# Neumann solution for a melt front under a fixed surface temperature

A solid fills the half-space $x\ge 0$, with $x$ the depth below its surface. From time $t=0$ on, the surface is held at a temperature $T_{\rm surf}$ above the melting temperature $T_m$. This page derives the position $s(t)$ of the melt front and the temperature in both phases.

## Premises and conventions

1. Temperature depends on $x$ and $t$ alone. At $t=0$ the whole solid is at $T_0<T_m$, and it stays at $T_0$ as $x\to\infty$.
2. Melt occupies $0<x<s(t)$ and solid occupies $x>s(t)$, with $s(0)=0$. The front is sharp and its temperature is $T_m$ at every $t>0$.
3. Both phases have the same density $\rho$. Melting therefore changes no volume, and the melt stays at rest.
4. Heat moves by conduction, with no heat source inside the material. The laser enters through the fixed surface temperature.
5. Conductivity $K$ and specific heat $c$ are constant within each phase. Subscripts $l$ and $s$ on $K$, $c$ and $D$ mean liquid and solid, and $D=K/(\rho c)$ is the thermal diffusivity.
6. $L>0$ is the latent heat per unit mass absorbed on melting at $T_m$.

The heat flux $q=-K\,\partial T/\partial x$ counts as positive towards larger $x$. Write $u(x,t)$ for the temperature of the melt and $v(x,t)$ for that of the solid. The error functions are

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-y^2}dy,\qquad \operatorname{erfc}z=1-\operatorname{erf}z .$$

## Step 1: the heat equation in a similarity variable

Energy conservation inside a phase reads $\rho c\,\partial T/\partial t=-\partial q/\partial x$. With constant $K$ this becomes

$$\frac{\partial T}{\partial t}=D\,\frac{\partial^2T}{\partial x^2}.$$

The premises contain no fixed length, so we look for a solution that depends on $x$ and $t$ through one dimensionless combination:

$$T(x,t)=U(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .$$

Its derivatives are $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$. Inserting them gives

$$-\frac{\eta}{2t}\,U'=D\,\frac{1}{4Dt}\,U''\quad\Longrightarrow\quad U''=-2\eta\,U' .$$

This is a first-order equation for $U'$, with solution $U'=C e^{-\eta^2}$. A second integration gives

$$U=A+B\operatorname{erf}\eta ,$$

where $A$ and $B$ are constants. Each phase has its own pair of constants and its own $D$.

## Step 2: the front follows a square-root law

In the melt, $u(0,t)=T_{\rm surf}$ fixes $A=T_{\rm surf}$. The front condition $u(s,t)=T_m$ then requires

$$T_{\rm surf}+B\operatorname{erf}\!\left(\frac{s(t)}{2\sqrt{D_lt}}\right)=T_m .$$

Since $T_m\ne T_{\rm surf}$, the constant $B$ is not zero, and the error function must have the same value at all times. It is strictly increasing, so its argument is also constant. Call this constant $b$:

$$\boxed{\,s(t)=2b\sqrt{D_lt}\,},\qquad b>0 .$$

## Step 3: the two temperature profiles

The front condition now gives $B=-(T_{\rm surf}-T_m)/\operatorname{erf}b$, so that

$$u(x,t)=T_{\rm surf}-(T_{\rm surf}-T_m)\,\frac{\operatorname{erf}\!\big(x/2\sqrt{D_lt}\big)}{\operatorname{erf}b},\qquad 0<x<s .$$

In the solid, write the general solution with $\operatorname{erfc}$ in place of $\operatorname{erf}$, which only renames the constants. Because $\operatorname{erfc}\eta\to0$ as $\eta\to\infty$, the condition far from the surface leaves $v=T_0+C\operatorname{erfc}(x/2\sqrt{D_st})$. The same limit is reached for fixed $x>0$ as $t\to0$, so the initial condition holds too.

At the front, the argument of this function is

$$\frac{s}{2\sqrt{D_st}}=b\sqrt{\frac{D_l}{D_s}}=nb,\qquad n=\sqrt{\frac{D_l}{D_s}} .$$

Setting $v(s,t)=T_m$ gives $C=(T_m-T_0)/\operatorname{erfc}(nb)$, and therefore

$$v(x,t)=T_0+(T_m-T_0)\,\frac{\operatorname{erfc}\!\big(x/2\sqrt{D_st}\big)}{\operatorname{erfc}(nb)},\qquad x>s .$$

Both profiles fall monotonically with depth. Hence $u$ lies above $T_m$ throughout the melt and $v$ lies below $T_m$ throughout the solid, as the assignment of phases requires.

## Step 4: energy balance at the front

Take a thin slab, fixed in space, that contains the front. As the front advances by $ds$, a mass $\rho\,ds$ per unit area turns from solid at $T_m$ into liquid at $T_m$ and absorbs $\rho L\,ds$. The heat that changes the temperature within the slab is proportional to the slab's thickness and vanishes as the thickness goes to zero. What remains is the inflow from the melt minus the outflow into the solid:

$$\rho L\,\frac{ds}{dt}=-K_l\left.\frac{\partial u}{\partial x}\right|_{s}+K_s\left.\frac{\partial v}{\partial x}\right|_{s}.$$

The derivative of $\operatorname{erf}\eta$ with respect to $\eta$ is $2e^{-\eta^2}/\sqrt\pi$, and that of $\operatorname{erfc}\eta$ is its negative. The chain rule adds the factor $1/(2\sqrt{Dt})$, so the three terms are

$$-K_l\left.\frac{\partial u}{\partial x}\right|_s=\frac{K_l(T_{\rm surf}-T_m)\,e^{-b^2}}{\sqrt{\pi D_lt}\,\operatorname{erf}b},$$

$$K_s\left.\frac{\partial v}{\partial x}\right|_s=-\frac{K_s(T_m-T_0)\,e^{-n^2b^2}}{\sqrt{\pi D_st}\,\operatorname{erfc}(nb)},$$

$$\rho L\,\frac{ds}{dt}=\rho L\,b\sqrt{\frac{D_l}{t}} .$$

Every term varies as $t^{-1/2}$. A constant $b$ can therefore satisfy the balance at all times. Multiplying by $\sqrt{\pi t}$ gives the equation for $b$:

$$\boxed{\;\frac{K_l(T_{\rm surf}-T_m)\,e^{-b^2}}{\sqrt{D_l}\,\operatorname{erf}b}-\frac{K_s(T_m-T_0)\,e^{-n^2b^2}}{\sqrt{D_s}\,\operatorname{erfc}(nb)}=\sqrt\pi\,\rho L\,b\sqrt{D_l}\;}$$

For calculation, divide by $\rho L\sqrt{D_l}$ and use $K=\rho cD$. With the two dimensionless ratios

$$S_l=\frac{c_l(T_{\rm surf}-T_m)}{L},\qquad S_s=\frac{c_s(T_m-T_0)}{L},$$

the equation becomes

$$S_l\,\frac{e^{-b^2}}{\operatorname{erf}b}-\frac{S_s}{n}\,\frac{e^{-n^2b^2}}{\operatorname{erfc}(nb)}=\sqrt\pi\,b .$$

## Step 5: there is one positive root

Let $F(b)$ be the left side of the last equation minus its right side. The first term of $F$ decreases strictly from $+\infty$ to $0$ as $b$ runs from $0$ to $\infty$, because its numerator falls while its denominator rises.

For the second term, substitute $y=z+w$ in the integral for $\operatorname{erfc}z$:

$$e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_0^\infty e^{-w^2-2wz}\,dw .$$

The integrand decreases with $z$ for every $w>0$, so the left side decreases as well. Its reciprocal $e^{-z^2}/\operatorname{erfc}z$ increases, and it enters $F$ with a minus sign. The last term, $-\sqrt\pi\,b$, also decreases.

Thus $F$ is continuous and strictly decreasing, from $+\infty$ at $b\to0$ to $-\infty$ at $b\to\infty$. It has exactly one positive root, which completes the construction.

The same argument shows how a colder start acts. Lowering $T_0$ raises $S_s$ and lowers $F$ at every $b$, so the root moves to smaller $b$ and the melt is shallower at any given time.

## Step 6: check by the total energy

The heat that has entered through the surface can be compared with the heat stored in the material. The surface flux is $-K_l\,\partial u/\partial x$ at $x=0$. Its integral over time, per unit area, is

$$Q=\frac{2K_l(T_{\rm surf}-T_m)\sqrt t}{\sqrt{\pi D_l}\,\operatorname{erf}b}.$$

The stored heat, counted from solid at $T_0$, has three parts. The first is the latent heat $E_L=\rho Ls$. The second is the heat that raises the melt above $T_m$:

$$E_l=\rho c_l\int_0^s(u-T_m)\,dx=Q\,\big(1-e^{-b^2}\big),$$

which follows from $\int_0^b\operatorname{erf}z\,dz=b\operatorname{erf}b+(e^{-b^2}-1)/\sqrt\pi$. The third is the heat taken up in the solid state, including the warming to $T_m$ of the layer that has since melted:

$$E_s=\rho c_s(T_m-T_0)\,s+\rho c_s\int_s^\infty(v-T_0)\,dx .$$

With $\int_z^\infty\operatorname{erfc}y\,dy=e^{-z^2}/\sqrt\pi-z\operatorname{erfc}z$, the integral contributes a term $-\rho c_s(T_m-T_0)\,2nb\sqrt{D_st}$. Since $2nb\sqrt{D_st}=s$, this cancels the first term of $E_s$, and

$$E_s=\frac{2K_s(T_m-T_0)\sqrt t\,e^{-n^2b^2}}{\sqrt{\pi D_s}\,\operatorname{erfc}(nb)} .$$

Now $Q-E_l-E_s$ equals $2\sqrt{t/\pi}$ times the left side of the boxed equation for $b$. By that equation it is $2\rho Lb\sqrt{D_lt}=\rho Ls=E_L$. The energy account closes.

## Numerical illustration: a germanium melt in a constant-property model

The melt surface is held at 1500 K for 30 ns. Germanium is represented by a model semiconductor whose parameters, including the starting temperature, are all assumed. The results therefore belong to the model.

| Assumed parameter | Value |
|---|---|
| Starting temperature $T_0$ | 300 K |
| Melting temperature $T_m$ | 1200 K |
| Density $\rho$, both phases | 5.5 g/cm³ |
| Latent heat $L$ | 500 J/g |
| Conductivity of the melt $K_l$ | 40 W/(m K) |
| Conductivity of the solid $K_s$ | 20 W/(m K) |
| Specific heat of the melt $c_l$ | 0.4 J/(g K) |
| Specific heat of the solid $c_s$ | 0.4 J/(g K) |

**Diffusivities.** $D_l=K_l/(\rho c_l)$ is 0.182 cm²/s and $D_s=K_s/(\rho c_s)$ is 0.0909 cm²/s, so $n$ is 1.41.

**Dimensionless ratios.** $S_l$ is 0.240 and $S_s$ is 0.720.

**Root.** Solving $F(b)=0$ gives $b$ = 0.1999. At this value the melt term is 1.036, the solid term to be subtracted is 0.6818, and $\sqrt\pi\,b$ is 0.3543.

**Melt depth.** At the end of the hold, $s=2b\sqrt{D_lt}$ is 295 nm.

The surface temperature $T_{\rm surf}$ is varied in the plot, which shows the melt depth at the end of the 30 ns hold for three starting temperatures $T_0$, with the other parameters as in the table. A hotter surface gives a deeper melt, and a colder start gives a shallower one at every surface temperature shown.

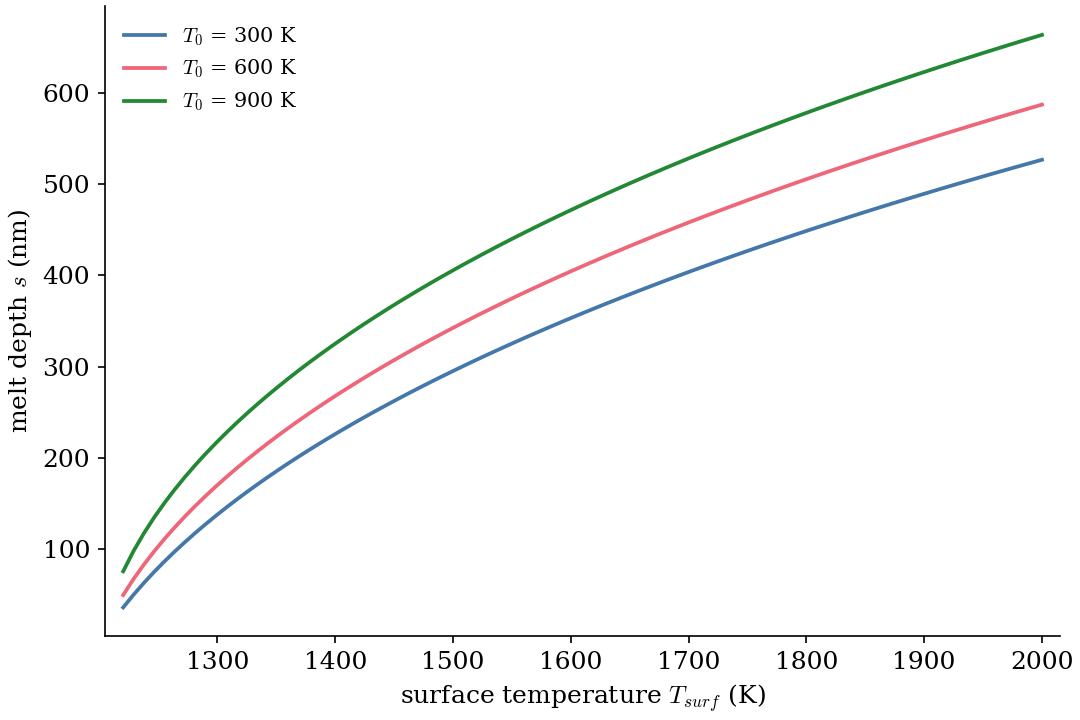

**Front speed.** Differentiating the square-root law gives $ds/dt=s/(2t)$, which is 4.92 m/s at the same moment.

**Energy.** The surface has taken in $Q$ = 0.2471 J/cm². Of this, 0.0812 J/cm² is latent heat, 0.0097 J/cm² has raised the melt above $T_m$, and 0.1563 J/cm² was taken up in the solid state. The last part is the largest: in this model, more heat goes into warming the solid than into melting it.